# Oral examination: a voltage from a grey band

In a silicon carbide transistor, states where the crystal meets the oxide can trap charge. The gate voltage is swept up from −10 V, where every state is positive, and later back down. On both passes it is read at the same tiny current. The two readings differ, and the difference is called the loop width.

The figure comes from a room-temperature model with states spread evenly in energy. Only the band gap is varied, so the left dotted line has silicon's gap but is not a real silicon transistor. Between the dotted lines, the times available for charge to escape are interpolated.

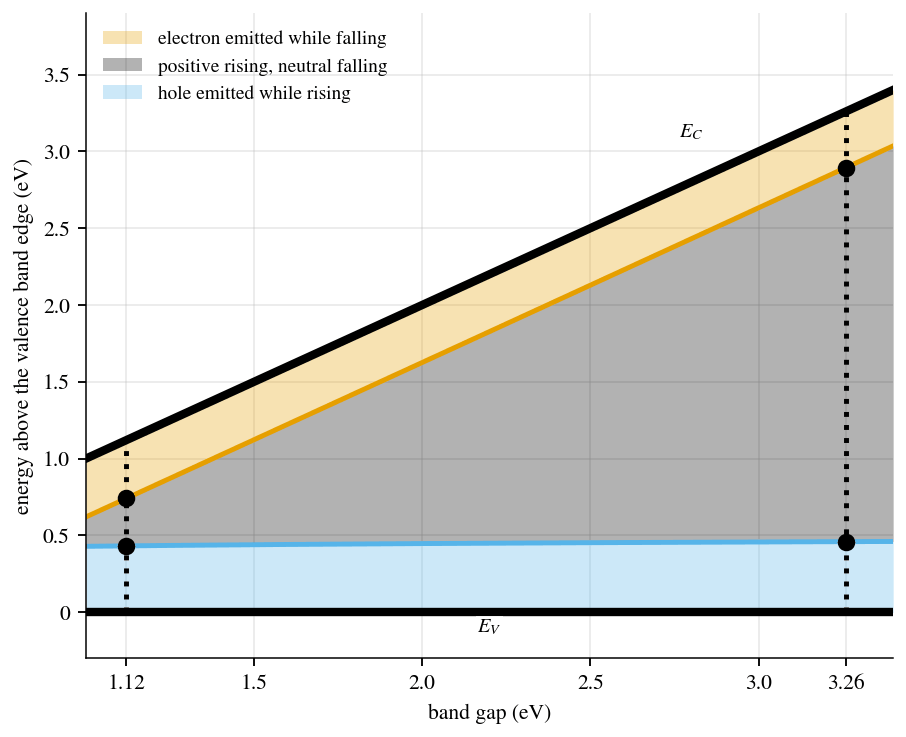

**Examiner:** Which states cause the loop?

**Student:** The grey ones. They are positive on the way up and neutral on the way down. Positive charge helps the gate, so without it the falling pass needs more voltage. The orange states are positive at both readings and the blue ones neutral at both, so they cancel.

**Examiner:** Go from the left dotted line to the right one. How does the loop change?

**Student:** The gap becomes about three times as wide, so the loop does too.

**Examiner:** Compare the distance between the two dots on each line.

**Student:** On the left it's about 0.3 eV. On the right it's roughly eight times as long! So the loop grows eightfold. The blue and orange bands hardly change thickness. Together they take about 0.8 eV from either gap, and grey gets all the rest.

**Examiner:** Why don't they thicken as the gap widens?

**Student:** In those bands, charge escapes thermally to the nearby band edge. What counts is the distance to that edge, not the whole gap. The escape rate falls by a factor e for every 0.026 eV of distance.

**Examiner:** And if a slower sweep gave charge ten times as long to escape?

**Student:** Escape would reach deeper by $0.026 \times \ln 10 \approx 0.06$ eV at each edge, so grey would lose 0.12 eV. On the right that's about a twentieth of its height, but on the left it's more than a third. The narrow gap's loop suffers far more.

**Examiner:** Now give me volts. There are $4\times10^{11}$ states per cm² for each eV, each changing by one elementary charge. The oxide capacitance is $6.9\times10^{-8}$ F/cm².

**Student:** For 1 eV of grey, the charge is

$$4\times10^{11} \times 1.6\times10^{-19}\ \text{C} = 6.4\times10^{-8}\ \text{C}$$

per cm². Dividing by the capacitance gives 0.93 V. So the loop width is the grey height in eV times 0.93 V.

**Examiner:** Then predict the loop for a gap of 2.0 eV.

**Student:** I go up from 2.0 on the horizontal axis, read where grey begins and ends, subtract, and multiply by 0.93 V. That makes about 1.1 V.